\textbf{Student:} A semiconductor is held at 350 K in a small temperature gradient, with no net electric current. Why should electrons and holes carry more heat together than the sum of their separate band conductivities?

\textbf{Lecturer:} Because zero net current doesn't require zero current in each band. Let $T$ vary along $x$, with no magnetic field. Both bands share one electrochemical potential $\zeta$, which generation and recombination maintain. With $q>0$ the elementary charge and $\mathcal{E}=q^{-1}\,d\zeta/dx$, the electric current densities and the heat flux are
\begin{equation}
j_i=\sigma_i\left(\mathcal{E}-S_i\frac{dT}{dx}\right),\qquad
J_Q=\sum_{i=e,h}\left(TS_i j_i-k_i\frac{dT}{dx}\right).
\label{eq:flux}
\end{equation}
Here $\sigma_i$ is a band's electrical conductivity, $S_i$ its Seebeck coefficient, and $k_i$ its thermal conductivity at $j_i=0$. Heat is measured from $\zeta$. Setting $j_e+j_h=0$ gives
\begin{equation}
\mathcal{E}=\frac{\sigma_eS_e+\sigma_hS_h}{\sigma_e+\sigma_h}\frac{dT}{dx},\qquad
j_e=-j_h=\frac{\sigma_e\sigma_h(S_h-S_e)}{\sigma_e+\sigma_h}\frac{dT}{dx}.
\end{equation}
Put these currents into the heat flux. Besides $k_e+k_h$ there appears
\begin{equation}
k_b=T\,\frac{\sigma_e\sigma_h}{\sigma_e+\sigma_h}\,(S_e-S_h)^2 .
\label{eq:kb}
\end{equation}

\textbf{Student:} The two currents are opposite. Shouldn't their heat flows cancel?

\textbf{Lecturer:} The charges are opposite too. With $S_h>S_e$, both kinds of particle drift toward the cold side. Pairs form on the hot side, travel together and recombine on the cold side. The heat carried per pair is $qT(S_h-S_e)$.

\textbf{Student:} Then give me a system in which I can change something.

\textbf{Lecturer:} Take a model narrow-gap semiconductor with an assumed gap $E_g$ of 0.25 eV. Its assumed density-of-states masses are 0.1 free-electron masses for electrons and 0.4 for holes. The assumed mobilities at 350 K are $\mu_e$ = 1 and $\mu_h$ = 0.04 m$^2$/(V\,s). The bands are parabolic and isotropic, and the carriers obey Boltzmann statistics. Each scattering time varies as $\tau\propto T^{-1}E^{-1/2}$, with $E$ the kinetic energy, as for acoustic phonons in the equipartition limit.

The transport weight is then $E^{3/2}\tau e^{-E/k_BT}\propto E e^{-E/k_BT}$, whose mean energy is $2k_BT$. With band edges $E_c$ and $E_v$,
\begin{equation}
S_e=-\frac{k_B}{q}\left(2+\frac{E_c-\zeta}{k_BT}\right),\qquad
S_h=\frac{k_B}{q}\left(2+\frac{\zeta-E_v}{k_BT}\right).
\end{equation}
In the difference $\zeta$ drops out:
\begin{equation}
S_h-S_e=\frac{k_B}{q}(\varepsilon+4),\qquad \varepsilon=\frac{E_g}{k_BT}.
\label{eq:ds}
\end{equation}
A pair therefore carries $E_g+4k_BT$, which is 0.371 eV here.

\textbf{Student:} And the conductivities?

\textbf{Lecturer:} They are $\sigma_e=qn\mu_e$ and $\sigma_h=qp\mu_h$, with
\begin{equation}
np=n_i^2,\qquad n_i=\sqrt{N_cN_v}\,e^{-\varepsilon/2},\qquad
N_{c,v}=2\left(\frac{2\pi m_{e,h}k_BT}{h^2}\right)^{3/2}.
\end{equation}
Without doping, $n=p=n_i$. The conductivities are 71.8 S/cm for electrons and 2.87 S/cm for holes, and $k_b$ is 0.108 W/(m\,K). This is our starting point.

\section*{Change 1: add donors}

\textbf{Student:} Add fully ionised donors with a density equal to the starting $n_i$. More electrons means more carriers of heat, so I'd expect $k_b$ to rise.

\textbf{Lecturer:} Which carrier limits the flow of pairs?

\textbf{Student:} The combination $\sigma_e\sigma_h/(\sigma_e+\sigma_h)$ is that of two conductors in series, so it's the poorer one, the holes. Donors reduce $p$. Then $k_b$ falls.

\textbf{Lecturer:} Yes. Now estimate the size. The product $\sigma_e\sigma_h=q^2n_i^2\mu_e\mu_h$ doesn't change with doping if the mobilities are held fixed, and neither does $S_h-S_e$. So $k_b$ varies as $1/(\sigma_e+\sigma_h)$. With $x=n/n_i$ and $b=\mu_e/\mu_h$, the factor relative to the undoped material is
\begin{equation}
f(x)=\frac{k_b(x)}{k_b(1)}=\frac{b+1}{bx+1/x}.
\label{eq:f}
\end{equation}
Neutrality, $n-p=N_d$, gives
\begin{equation}
x=\frac{N_d}{2n_i}+\sqrt{1+\left(\frac{N_d}{2n_i}\right)^2}.
\end{equation}
If electrons supply most of the conductivity, $f$ is near $1/x$, which is 0.618. The full formula gives 0.633.

\textbf{Student:} But the electron band's own conductivity must increase. Perhaps the total still rises.

\textbf{Lecturer:} That's a separate test. The variance of $E$ under the transport weight is $2(k_BT)^2$, so
\begin{equation}
k_e+k_h=2\left(\frac{k_B}{q}\right)^2T(\sigma_e+\sigma_h).
\end{equation}
This sum is multiplied by $1/f$ while $k_b$ is multiplied by $f$. The change of the total carrier contribution is
\begin{equation}
\Delta(k_e+k_h+k_b)=(1-f)\left[\frac{k_e+k_h}{f}-k_b\right],
\end{equation}
with the undoped values on the right. At the start $k_e+k_h$ is 0.0388 W/(m\,K), and the bracket is negative. The total falls from 0.147 to 0.130 W/(m\,K).

\section*{Change 2: add acceptors instead}

\textbf{Student:} Then doping suppresses the bipolar term, and acceptors of the same density should do it too.

\textbf{Lecturer:} Apply your series argument again. Which conductor do acceptors improve?

\textbf{Student:} The hole band, the poorer one. So $k_b$ rises?

\textbf{Lecturer:} It does. Acceptors of the same density replace $x$ by $1/x$, and equation~\eqref{eq:f} gives a factor of 1.52.

\textbf{Student:} It can't keep rising. Eventually there are hardly any electrons.

\textbf{Lecturer:} The maximum lies where $bx+1/x$ is smallest:
\begin{equation}
x=\frac{1}{\sqrt b},\qquad \sigma_e=\sigma_h,\qquad
f_{\max}=\frac{b+1}{2\sqrt b}.
\end{equation}
The acceptor density needed is $n_i(\sqrt b-1/\sqrt b)$, or 4.80 times $n_i$, and the factor there is 2.60. With still more acceptors $k_b$ falls. It returns to its undoped value at $x=1/b$, because $f=1$ means $(x-1)(bx-1)=0$.

The bipolar term $k_b$ peaks where the band sum $k_e+k_h$ is smallest, at $\sigma_e=\sigma_h$. Both are plotted against $x=n/n_i$ at 350 K, with the gap, masses and mobilities held at their starting values. Acceptors move the sample to the left of the undoped point, toward the peak and then past it, while donors move it to the right, where $k_b$ falls and $k_e+k_h$ grows.

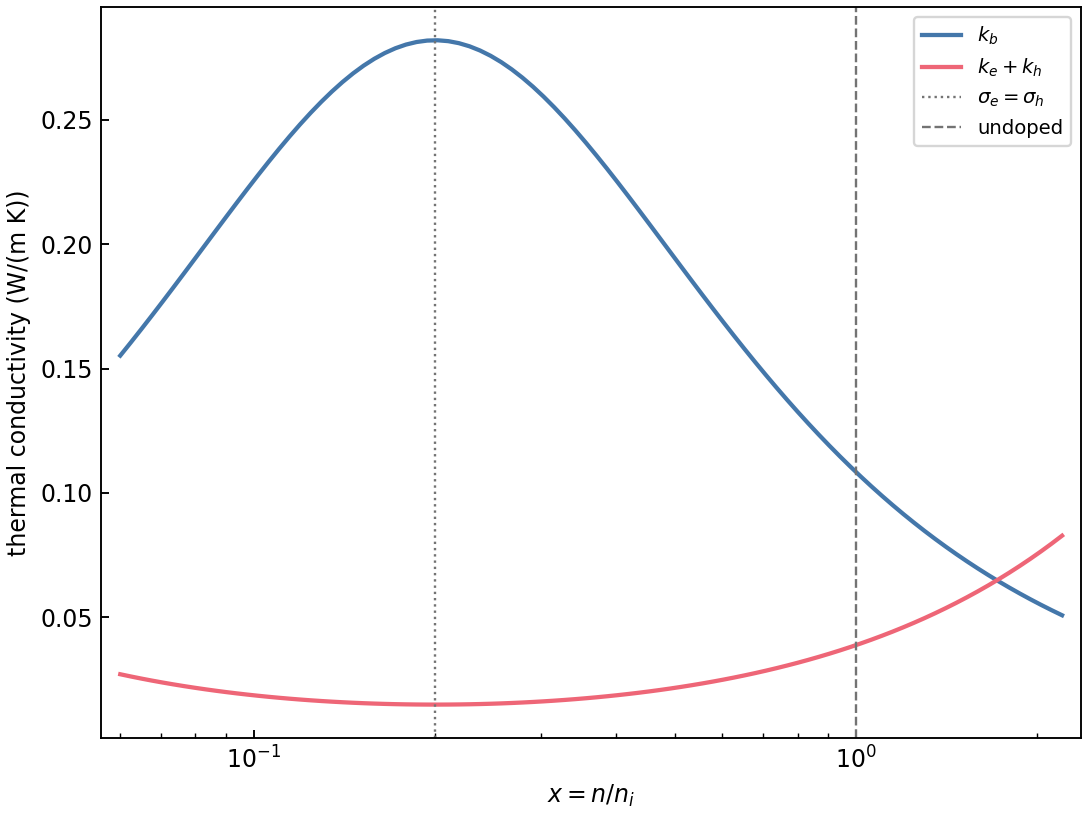

\section*{Change 3: double one mobility}

\textbf{Student:} Back to the undoped material. Electrons are the faster carriers, so doubling their mobility ought to have the larger effect.

\textbf{Lecturer:} Let the scattering time double at every energy, so that the Seebeck coefficients stay put. What does the series picture say?

\textbf{Student:} Improving the good conductor does little. Improving the poor one nearly doubles the series conductance.

\textbf{Lecturer:} The factors are
\begin{equation}
\frac{k_b(2\mu_e)}{k_b(\mu_e)}=\frac{2(b+1)}{2b+1},\qquad
\frac{k_b(2\mu_h)}{k_b(\mu_h)}=\frac{2(b+1)}{b+2}.
\end{equation}
They come to 1.02 for the electrons and 1.93 for the holes.

\section*{Change 4: widen the gap}

\textbf{Student:} Widen the gap by 0.02 eV at 350 K, keeping the masses and mobilities. Each pair then carries more energy, and equation~\eqref{eq:kb} even squares the Seebeck difference. Surely $k_b$ goes up.

\textbf{Lecturer:} You've named one of two effects. There are also fewer pairs. In the undoped material,
\begin{equation}
k_b\propto(\varepsilon+4)^2e^{-\varepsilon/2},\qquad
\frac{\partial\ln k_b}{\partial\varepsilon}
=\frac{2}{\varepsilon+4}-\frac12=-\frac{\varepsilon}{2(\varepsilon+4)}.
\end{equation}
The derivative is negative for every positive gap, so the loss of pairs wins. For the size, multiply this slope by the change in $\varepsilon$ and exponentiate. The estimate is a factor of 0.800, and the full ratio is 0.797.

\section*{Change 5: heat the sample}

\textbf{Student:} Now restore the gap and raise the temperature from 350 to 370 K. The mobilities drop and so does $\varepsilon$, which makes the Seebeck difference smaller. I see two reasons for $k_b$ to fall.

\textbf{Lecturer:} Both are real. Against them stand the explicit factor $T$ and the growing number of pairs. The assumed scattering law gives $\mu_i\propto T^{-3/2}$. With fixed gap and masses, $n_i\propto T^{3/2}e^{-\varepsilon/2}$. The powers cancel in the conductivities, so
\begin{equation}
k_b\propto T(\varepsilon+4)^2e^{-\varepsilon/2},\qquad
\frac{d\ln k_b}{d\ln T}=1-\frac{2\varepsilon}{\varepsilon+4}+\frac{\varepsilon}{2}
=\frac{\varepsilon^2+2\varepsilon+8}{2(\varepsilon+4)}.
\end{equation}

\textbf{Student:} Every term in the last fraction is positive. So $k_b$ rises.

\textbf{Lecturer:} The local exponent at 350 K is 3.80. Used as a power law over the whole step, it predicts a factor of 1.23. The full expression gives 1.23.

\textbf{Student:} And in the donor-doped sample? Its electron density is partly pinned by the donors, so I'd expect a weaker response.

\textbf{Lecturer:} Its electron density does respond less, but the holes limit the pair flow. At fixed $N_d$, a larger $n_i$ lowers $N_d/n_i$ and brings $x$ down toward 1. In that range $bx+1/x$ decreases with falling $x$, because $b>1$. The factor $f$ therefore recovers, on top of the rise found without doping:
\begin{equation}
\frac{k_b(T_1)}{k_b(T_0)}\bigg|_{N_d}
=\frac{k_b(T_1)}{k_b(T_0)}\bigg|_{N_d=0}\,
\frac{f(x_1)}{f(x_0)}.
\end{equation}
Here $T_0$ and $T_1$ are the two temperatures, and $x_0$ and $x_1$ the corresponding values of $n/n_i$. The ratio $b$ is unchanged because both mobilities follow the same power of $T$. The result is a factor of 1.38, larger than the undoped factor of 1.23.

\textbf{Student:} So before I predict a sign, I ask what happens to the poorer conductor, and then what happens to the energy per pair.

\textbf{Lecturer:} And you let the formula weigh them when they disagree. The numerical cases here keep $n<N_c/10$ and $p<N_v/10$, in line with the Boltzmann premise. Their values are those of the model with its assumed parameters.